The dissolution front in external gettering: a wrong balance and its repair

A surface sink drains dissolved metal from silicon, and precipitates dissolve at a front that moves inward. The first attempt below to locate this front is deliberately wrong: it puts the total metal concentration into the front balance.

The model

Silicon fills x > 0 at constant temperature. At time t = 0 it holds, uniformly, Np metal atoms per volume in precipitates and a dissolved concentration C equal to the solubility Ceq. Dissolved metal has a constant diffusivity D. The precipitates are immobile, form a continuum of vanishing volume fraction, and dissolve fast enough to hold C = Ceq wherever any remain. The surface is a perfect sink: C = 0 at x = 0.

A front at depth s(t) separates the precipitate-free zone from untouched material. Behind it, ∂C/∂t = D ∂²C/∂x², with C = Ceq at x = s. With L = 2√(Dt) and a constant λ, these conditions are met by

s = λL,   C = Ceq erf(x/L)/erf λ   for 0 ≤ x ≤ s.   (1)

Count the flux J = D ∂C/∂x as positive toward the surface. Just behind the front, J(s) = Ceq √(D/(πt)) exp(−λ²)/erf λ, while ds/dt = λ√(D/t). Hence

J(s) = [Ceq/F(λ)] ds/dt,   F(λ) = √π λ exp(λ²) erf λ.   (2)

F rises monotonically from zero to infinity, so each positive value of F fixes one λ.

The wrong attempt

The faulty argument runs: the material ahead holds Np + Ceq atoms per volume, so advancing the front by ds requires diffusion to remove (Np + Ceq) ds per area. Then

(Np + Ceq) ds/dt = J(s).   (3, wrong)

With (2), this gives a front constant λw obeying

F(λw) = Ceq/(Np + Ceq).   (4, wrong)

The symptom

Let Np go to zero. Without precipitates the solution is C = Ceq erf(x/L), which is (1) with λ → ∞. Equation (4) instead gives λw = 0.620: a front at finite depth with nothing to dissolve. The surface flux, J(0) = Ceq √(D/(πt))/erf λ, comes out too large by a factor of 1.61.

A metal inventory exposes the fault at any Np. Integrating J(0) over time gives the amount collected per area,

Q = Ceq L/(√π erf λ).

The amount missing from the silicon is

M = Np s + ∫₀ˢ (Ceq − C) dx = Np s + Q [1 − exp(−λ²)].

Subtracting,

Q − M = s [Ceq/F(λ) − Np].   (5)

Conservation requires Q = M, but inserting (4) gives Q − M = Ceq s. The sink collects metal that the silicon never lost.

The faulty line

The error is in (3). Just ahead of the front the total concentration is Np + Ceq. Just behind it the total is Ceq, because the dissolved concentration is continuous. The passing front therefore removes Np per volume. The dissolved part drains later, as the profile behind the front falls, and the diffusion equation already accounts for that. Equation (3) counts it twice.

The mended derivation

Differentiate the integral form of M. The moving upper limit contributes nothing, since Ceq − C vanishes there, and the diffusion equation turns the remaining integral into a difference of fluxes:

dM/dt = Np ds/dt + J(0) − J(s).

This must equal the collection rate J(0), so

Np ds/dt = J(s).   (6)

With (2), the result is

s = 2λ√(Dt),   √π λ exp(λ²) erf λ = Ceq/Np.   (7)

Now (5) gives Q = M, and λ → ∞ as Np → 0. For Np ≫ Ceq, λ is small and F = 2λ² + (4/3)λ⁴ + … . The leading term gives

s ≈ √(2D Ceq t/Np).   (8)

The size of the error

Consider a model of iron silicide precipitates in multicrystalline silicon during phosphorus gettering at 850 °C. Assume D = 10⁻⁶ cm²/s, Ceq = 10¹³ cm⁻³ and the four values of Np tabulated below. Both phosphorus-doped faces of a wafer of thickness d = 180 µm are taken as perfect sinks, and grain boundaries have no separate role. The results belong to this model.

The material between the two fronts is uniform and carries no flux, so each front follows (7) until they meet at s = d/2. The last precipitates then vanish, at the clearing time

tc = d²/(16λ²D).   (9)

Using λw gives the wrong time tw. At equal times before clearing, the wrong front depth falls short by the fraction 1 − λw/λ.

Np (cm⁻³) | λ | λw | depth shortfall (%) | tc (s) | tw (s)
10¹² | 1.26 | 0.597 | 53 | 13 | 57
10¹³ | 0.620 | 0.465 | 25 | 53 | 94
10¹⁴ | 0.220 | 0.210 | 4.5 | 418 | 459
10¹⁵ | 0.0706 | 0.0702 | 0.49 | 4063 | 4104

For Np ≫ Ceq, the two-term series for F gives 1/λ² ≈ 2Np/Ceq + 2/3, so

tc ≈ [d²/(8D)] (Np/Ceq + 1/3).   (10)

The slip raises Np/Ceq by 1. In this limit it therefore adds a fixed time d²/(8D) = 40.5 s, a relative error of about Ceq/Np. A check on the most heavily loaded wafer in the table would show a clearing time just 1.0 % too long. At Np = Ceq the same slip makes it 78 % too long, and for the lightest loading it overstates the time by a factor of 4.4.

The clearing time is plotted against Np for both balances, with d = 180 µm, D = 10⁻⁶ cm²/s and Ceq = 10¹³ cm⁻³ held fixed. At heavy loading the curves nearly coincide and hide the slip, and the approximation (10) stays close to tc down to about Np = Ceq. At lighter loading tc keeps falling, while tw levels off at 53 s even as the precipitates to be dissolved dwindle to nothing.

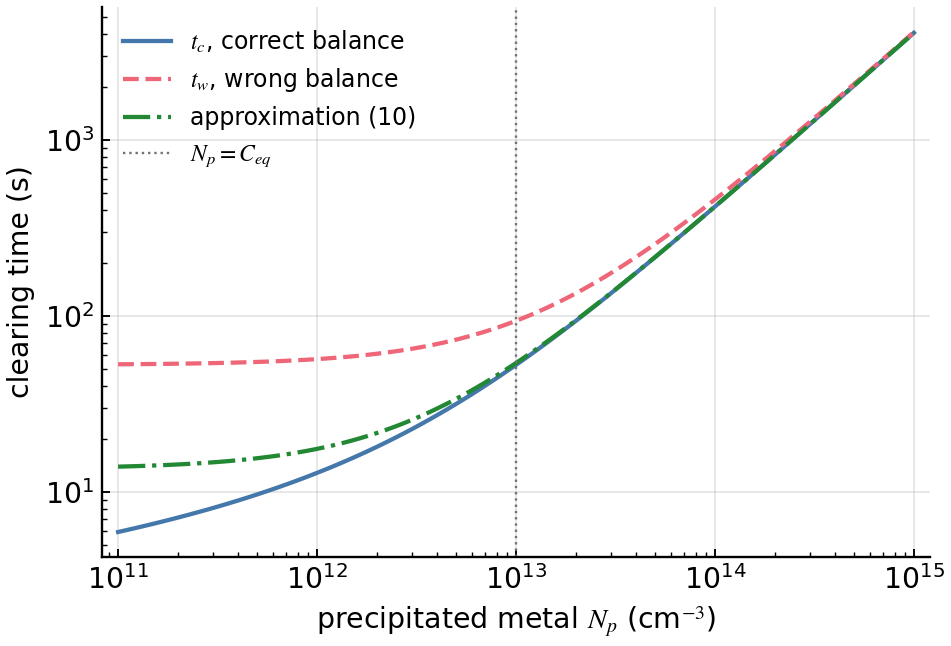

